Question

How large is the random potential of surface charge under a metal gate, and can it form dots by itself?

I am modelling a Si/SiGe stack with electrons in a thin silicon well. Fixed charges sit at random positions on the semiconductor surface, h = 40 nm above the well, and a metal gate covers the stack at D = 50 nm above the well. When I add up the squared Coulomb potentials of the charges to get the variance of the potential energy, the integral grows logarithmically with the size of the sample. How does the gate change this, what is the variance then, and are the fluctuations deep and wide enough to hold an electron in a dot that nobody designed?

Answer

The gate pairs each charge with an opposite image, and this makes the variance finite. For uncorrelated charges of sheet density nᵢ in a medium of uniform permittivity ε it is

σ² = 2π nᵢ [e²/(4πε)]² ln[D²/(h(2D − h))].

Problems 1 to 4 derive and examine this formula, Problems 5 and 6 turn it into the size and the levels of a disorder dot, and Problem 7 applies it to a model of your stack. The premises are these:

• Units are SI, and e > 0 is the elementary charge. The electron moves in the plane z = 0, which has zero thickness.

• The gate is an unbroken, infinite, perfectly conducting plane at z = D. Its potential is taken as zero; another gate voltage adds a constant to the energy.

• The whole space below the gate has one permittivity, ε = εᵣε₀.

• The fixed charges are points of charge +e in the plane z = h, with 0 < h < D. They are placed independently of one another with uniform mean density nᵢ.

• There are no other mobile carriers, so the gate supplies all the screening.

Three abbreviations are used throughout:

A = e²/(4πε),  d = D − h,  H = 2D − h.

Here d is the distance from the charges to the gate. It follows that h = D − d, H = D + d and h + H = 2D.

Problem 1. One charge under the gate

Find the potential energy u(r) of the electron at lateral distance r from one fixed charge. Find its form at large r and its integral over the carrier plane.

Solution

Put an image charge −e at the mirror point of the real charge, a distance d above the gate plane, which is the height H. Every point of the gate is equally far from the charge and from its image, so their potentials cancel there. The sum also vanishes at infinity and satisfies Poisson's equation below the gate. By the uniqueness theorem it is the potential in that region. Multiplying by the electron's charge −e gives

u(r) = −A [1/√(r² + h²) − 1/√(r² + H²)].   (1)

The electron also attracts its own image, with energy −A/(4D). That term is independent of the lateral position, and we absorb it in the zero of energy.

For r ≫ H use 1/√(r² + z²) = 1/r − z²/(2r³) + … . The 1/r terms cancel, and with H² − h² = 4Dd,

u(r) → −2ADd/r³.   (2)

For the integral over the plane, note that r/√(r² + z²) is the derivative of √(r² + z²). The difference of the two roots vanishes at infinity and equals h − H at r = 0, so

∫ u d²r = −2πA(H − h) = −4πAd.   (3)

Problem 2. Many uncorrelated charges

Let U(x) be the total potential energy at the point x of the carrier plane, and let ⟨…⟩ denote the average over arrangements of the charges. Express the mean of U, its variance and its covariance at two points through u.

Solution

Divide the charged plane into small cells of area ΔS, centred at lateral positions xⱼ. Cell j holds Nⱼ charges, where Nⱼ = 1 with probability p = nᵢΔS and Nⱼ = 0 otherwise. The limit ΔS → 0 gives independently placed points. By superposition,

U(x) = Σⱼ Nⱼ u(|x − xⱼ|).

Since ⟨Nⱼ⟩ = p, the sum for the mean becomes an integral, and (3) gives

⟨U⟩ = nᵢ ∫ u d²r = −4πA nᵢ d = −e²nᵢd/ε.   (4)

This is a constant, which a change of gate voltage can cancel. The disorder is the remainder, δU = U − ⟨U⟩.

Because Nⱼ² = Nⱼ, the variance of one cell's occupation is p − p². Different cells are independent, so their covariance is zero. In the product of δU at two points a distance R apart, the double sum over cells therefore reduces to a single sum with weight p(1 − p). As ΔS → 0 the factor 1 − p tends to 1, and the covariance is

C(R) = ⟨δU(0) δU(R)⟩ = nᵢ ∫ u(|x|) u(|x − R|) d²x.   (5)

Inside the integral R stands for the separation vector; by rotational symmetry the result depends on its length. Setting R = 0 gives the variance,

σ² = C(0) = nᵢ ∫ u² d²r.   (6)

Equations (4) and (6) are Campbell's theorem for this system. The sign of the charges drops out of (6), and the variances of independent populations add. For an uncorrelated mixture of charges +e and −e, equations (5) and (6) thus hold with nᵢ equal to the sum of the two densities, while the mean contains their difference.

Problem 3. The variance

Evaluate (6), first without the gate for charges that fill a disc of radius ρ centred above the electron, then with the gate for the infinite plane.

Solution

Without the gate u = −A/√(r² + h²). Substitute s = r², so that d²r = π ds:

σ²(no gate) = π nᵢ A² ln(1 + ρ²/h²).   (7)

This is the divergence in the question. For ρ ≫ h, each doubling of the radius adds the same amount, 2π nᵢ A² ln 2.

With the gate, (2) shows that u² falls as 1/r⁶, so the integral converges. The same substitution gives

σ² = π nᵢ A² ∫₀^∞ [1/(s + h²) + 1/(s + H²) − 2/√((s + h²)(s + H²))] ds.

Each of the three terms diverges when taken alone, so we combine their antiderivatives before taking the upper limit. The first two give logarithms. For the third, differentiation shows that

d/ds ln[√(s + h²) + √(s + H²)] = 1/[2√((s + h²)(s + H²))].

The antiderivative of the whole bracket is therefore

G(s) = ln[ (s + h²)(s + H²) / (√(s + h²) + √(s + H²))⁴ ].   (8)

As s → ∞ the argument of the logarithm tends to 1/16. At s = 0 it is h²H²/(h + H)⁴. Hence

G(∞) − G(0) = ln[(h + H)⁴/(16h²H²)] = 2 ln[(h + H)²/(4hH)].

Inserting h + H = 2D and H = 2D − h gives the result:

σ² = 2π nᵢ A² L,  with  L = ln[D²/(h(2D − h))].   (9)

The geometry enters through the pure number L, which depends on the ratio h/D. Scaling both heights by the same factor at fixed nᵢ leaves σ unchanged.

Problem 4. What the position of the gate does

Show that L is positive, find how it changes with D and with h, and obtain its limits for a close and for a distant gate. Then invert (9) to find the geometry that gives a prescribed σ.

Solution

Since hH = (D − d)(D + d) = D² − d²,

L = −ln(1 − d²/D²),   (10)

which is positive for 0 < d < D. The partial derivatives of the form in (9) are

∂L/∂D = 2d/(DH) at fixed h,  ∂L/∂h = −2d/(hH) at fixed D.

Lowering the gate toward the charges reduces the variance, and so does raising the charges toward the gate.

For a close gate, d ≪ D, the leading term of (10) is d²/D², so

σ ≈ √(2π nᵢ) A d/D.   (11)

Each charge and its image then form a dipole of length 2d, and σ vanishes linearly with d. The inequalities y ≤ −ln(1 − y) ≤ y/(1 − y), valid for 0 ≤ y < 1, bound the error. With y = d²/D² they show that the true σ lies between (11) and D/√(hH) times (11).

For a distant gate, D ≫ h, we have L ≈ ln[D/(2h)]. For ρ ≫ h, equation (7) reads 2π nᵢ A² ln(ρ/h). The two agree for ρ = D/2, so a distant gate acts on the variance as a cutoff at that radius.

To invert, solve (9) and (10) for the ratio d/D:

d/D = √(1 − exp[−σ²/(2π nᵢ A²)]).   (12)

Problem 5. The lateral size of the fluctuations

Find C(R) in closed form. Define a correlation length ξ by the expansion C(R) = σ²[1 − R²/(2ξ²) + …], calculate it, and show that these two terms are a lower bound on C(R) at every R.

Solution

Use the Fourier convention ũ(q) = ∫ u exp(−iq·x) d²x and the Laplace transform of the Bessel function J₀,

∫₀^∞ J₀(qR) exp(−aq) dq = 1/√(R² + a²),  a > 0.   (13)

The angular average of exp(iq·R) is J₀(qR). Equation (13) therefore says that 1/√(r² + a²) has the two-dimensional transform 2π exp(−aq)/q. Applied to (1), this gives

ũ(q) = −(2πA/q) [exp(−hq) − exp(−Hq)].

The bracket equals exp(−hq)[1 − exp(−2dq)]. The first factor, set by the height of the charges, suppresses wave numbers above 1/h. The second, due to the gate, suppresses wave numbers below 1/(2d).

By the convolution theorem, (5) becomes

C(R) = 2π nᵢ A² ∫₀^∞ J₀(qR) [exp(−hq) − exp(−Hq)]² dq/q.   (14)

The square is exp(−2hq) − 2exp(−2Dq) + exp(−2Hq). To integrate it, first integrate (13) over a from a₁ to a₂:

∫₀^∞ J₀(qR) [exp(−a₁q) − exp(−a₂q)] dq/q = ln[(a₂ + √(a₂² + R²))/(a₁ + √(a₁² + R²))].

Take this once with a₁ = 2h, a₂ = 2D and once with a₁ = 2D, a₂ = 2H, and subtract the second from the first. With g(z) = z + √(z² + R²/4), the result is

C(R) = 2π nᵢ A² ln[g(D)²/(g(h) g(H))].   (15)

At R = 0 we have g(z) = 2z, and (15) returns (9) by a second route. As R → ∞ the ratio of any two of the g tends to 1, so C tends to zero.

For small R, ln g(z) = ln(2z) + R²/(16z²) + … . Inserting this in (15) and comparing with the definition of ξ gives

ξ² = 8L/(1/h² + 1/H² − 2/D²).   (16)

The density has cancelled, so ξ is a property of the geometry. For d ≪ D the denominator tends to 6d²/D⁴ and L to d²/D², so ξ → 2D/√3. Closing the gap d at fixed D thus takes the amplitude of the fluctuations to zero while their width stays finite. The mean square slope of U along one axis is −C″(0) = σ²/ξ².

For the bound, J₀(y) is the average of cos(y cos φ) over the angle φ. From cos t ≥ 1 − t²/2 it follows that J₀(y) ≥ 1 − y²/4. The factor multiplying J₀ in (14) is nowhere negative, so replacing J₀ by these first two terms of its series cannot increase the integral:

C(R) ≥ σ² [1 − R²/(2ξ²)] for every R.   (17)

Problem 6. From a fluctuation to a dot

Take a point where δU = −σ. Construct a model well from the best linear estimate of the potential around that point. For an electron with an assumed isotropic in-plane effective mass m, bound the levels of this well, and find a density above which it holds at least three orbitals.

Solution

Estimate δU(R) by c δU(0), and choose c to minimise the mean square error. That error is σ² − 2cC(R) + c²σ², which is least for c = C(R)/σ². With δU(0) = −σ the estimate is

W(R) = −C(R)/σ.   (18)

We define the model dot as this well, leaving out the random remainder about the estimate. The levels below are those of W. The well has depth σ and tends to zero far away, so states of negative energy, measured from ⟨U⟩, are bound.

The Hamiltonian is −ħ²∇²/(2m) + W(R), and we count orbitals without spin or valley multiplicity. By (17),

W(R) ≤ −σ + σR²/(2ξ²),

and the two sides have the same value and curvature at the centre. The right side is a two-dimensional harmonic oscillator with mω² = σ/ξ². Introduce the kinetic energy scale κ = ħ²/(mξ²). The oscillator's quantum and its length ℓ = √(ħ/(mω)) are then

ħω = √(σκ),  ℓ = ξ (κ/σ)^(1/4).   (19)

Its shells lie at −σ + kħω with k = 1, 2, 3, …, and shell k contains k orbitals.

Since W lies nowhere above the parabola, the min–max principle applies: for every oscillator level below zero, W has a bound level at or below it. In particular the binding energy of the ground state, meaning its distance below ⟨U⟩, obeys

B ≥ σ − ħω.   (20)

A second bound comes from using the oscillator ground state, with probability density exp(−R²/ℓ²)/(πℓ²), as a trial function in W itself. Its kinetic energy is ħ²/(2mℓ²), so

B ≥ (2/(σℓ²)) ∫₀^∞ C(R) exp(−R²/ℓ²) R dR − ħ²/(2mℓ²).   (21)

The first two shells contain three orbitals, and both lie below zero if 2ħω < σ. By (19) this is the condition

σ > 4κ.   (22)

When it holds, (20) also puts the ground level more than halfway down the well. We take (22) as the criterion for a disorder dot; it is a sufficient condition for three bound orbitals. Since κ is independent of the density, (9) turns it into

nᵢ > n*,  with  n* = 8κ²/(πA²L).   (23)

At fixed geometry σ grows as nᵢ^(1/2), ħω grows as nᵢ^(1/4), and ℓ shrinks as nᵢ^(−1/8).

Problem 7. The Si/SiGe stack

Take h = 40 nm and D = 50 nm. For εᵣ use the static dielectric constant of silicon, 11.7 (compiled value at 300 K, Ioffe Institute), and assume that it applies to every layer below the gate at the operating temperature T = 0.1 K. Assume a charge density nᵢ = 10¹¹ cm⁻² and a mass m = 0.2 mₑ, where mₑ is the free electron mass. The results are those of this model stack.

(a) Find the mean and the standard deviation of the potential energy. Compare with an ungated disc of radius 1000 nm.

(b) Find the lateral scale of the fluctuations.

(c) Decide whether they form disorder dots, and repeat for assumed densities of 10¹⁰ and 10¹² cm⁻².

(d) At the original density, find two changes of geometry that reduce σ to 1 meV, and test (22) for each.

Solution

(a) The charges are d = 10 nm below the gate, and their images are at H = 60 nm. The Coulomb constant is A = 123 meV nm, and the logarithm is L = 0.0408. Equation (4) puts the mean potential energy 15.5 meV below its value without the charges. Equation (9) gives

σ² = 3.89 meV²,  σ = 1.97 meV.

The dipole form (11) gives 1.95 meV, which is lower by 1.0 %. For the ungated disc, (7) gives a standard deviation of 17.5 meV, larger than the gated value by a factor of 8.9.

By (8), the charges within a lateral distance D of the electron supply the fraction [G(D²) − G(0)]/(2L) of the variance, which is 76 %. The mean number of charges in that circle is πD²nᵢ = 7.9.

(b) Equation (16) gives ξ = 56.4 nm, against 57.7 nm from the close-gate limit 2D/√3. Solving (15) for C = σ²/2 shows that the covariance falls to half at R = 75.3 nm. The root mean square slope along one axis is σ/ξ = 0.0350 meV/nm.

(c) The kinetic scale is κ = 0.120 meV, so 4κ = 0.480 meV. This is smaller than σ, and criterion (22) is met. From (19),

ħω = 0.486 meV,  ℓ = 28.0 nm.

The ratio σ/(ħω) is 4.05. Thus 4 oscillator shells lie below zero, and the model well binds at least 10 orbitals. The ground state is bound by at least 1.48 meV according to (20), and by at least 1.52 meV according to (21). The latter is 177 times the thermal energy at 0.1 K.

The threshold (23) is n* = 5.9 × 10⁹ cm⁻², and all three assumed densities exceed it. With the binding energy bounded by (20), they give:

nᵢ = 10¹⁰ cm⁻²:  σ = 0.623 meV,  ħω = 0.273 meV,  ℓ = 37.3 nm,  B ≥ 0.350 meV

nᵢ = 10¹¹ cm⁻²:  σ = 1.97 meV,  ħω = 0.486 meV,  ℓ = 28.0 nm,  B ≥ 1.48 meV

nᵢ = 10¹² cm⁻²:  σ = 6.23 meV,  ħω = 0.865 meV,  ℓ = 21.0 nm,  B ≥ 5.37 meV

(d) For σ = 1 meV, equation (12) requires d/D = 0.102.

One way is to keep h = 40 nm and lower the gate to D = 44.6 nm. Then ξ = 51.1 nm and 4κ = 0.583 meV.

The other is to keep d = 10 nm and bury the well deeper, at h = 87.8 nm and D = 97.8 nm. Then ξ = 112 nm and 4κ = 0.121 meV. The deeper well sees wider fluctuations, which lowers the kinetic energy of confinement.

In both cases σ still exceeds 4κ, so the model dots become shallower but still meet the criterion. For the model stack with your h and D, the permittivity of silicon everywhere below the gate and the assumed nᵢ = 10¹¹ cm⁻², the gate limits the fluctuations to σ = 1.97 meV with a correlation length of 56.4 nm, and the model well of that depth binds an electron by at least 1.52 meV.

The fluctuations weaken as the gate approaches the charges, but σ drops below the threshold 4κ of (22) only when the gap is down to a few nanometres. The figure shows both energies against d = D − h at fixed h = 40 nm, nᵢ = 10¹¹ cm⁻² and m = 0.2 mₑ, with your stack marked at d = 10 nm. The dipole form (11) follows σ closely for a near gate and levels off for a distant one, while the full result keeps rising slowly toward the 17.5 meV of the ungated disc of radius 1000 nm.

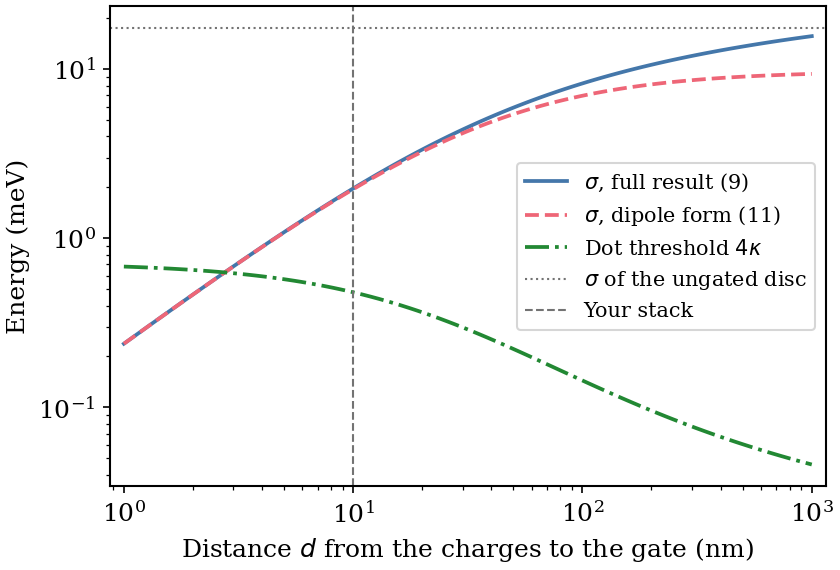

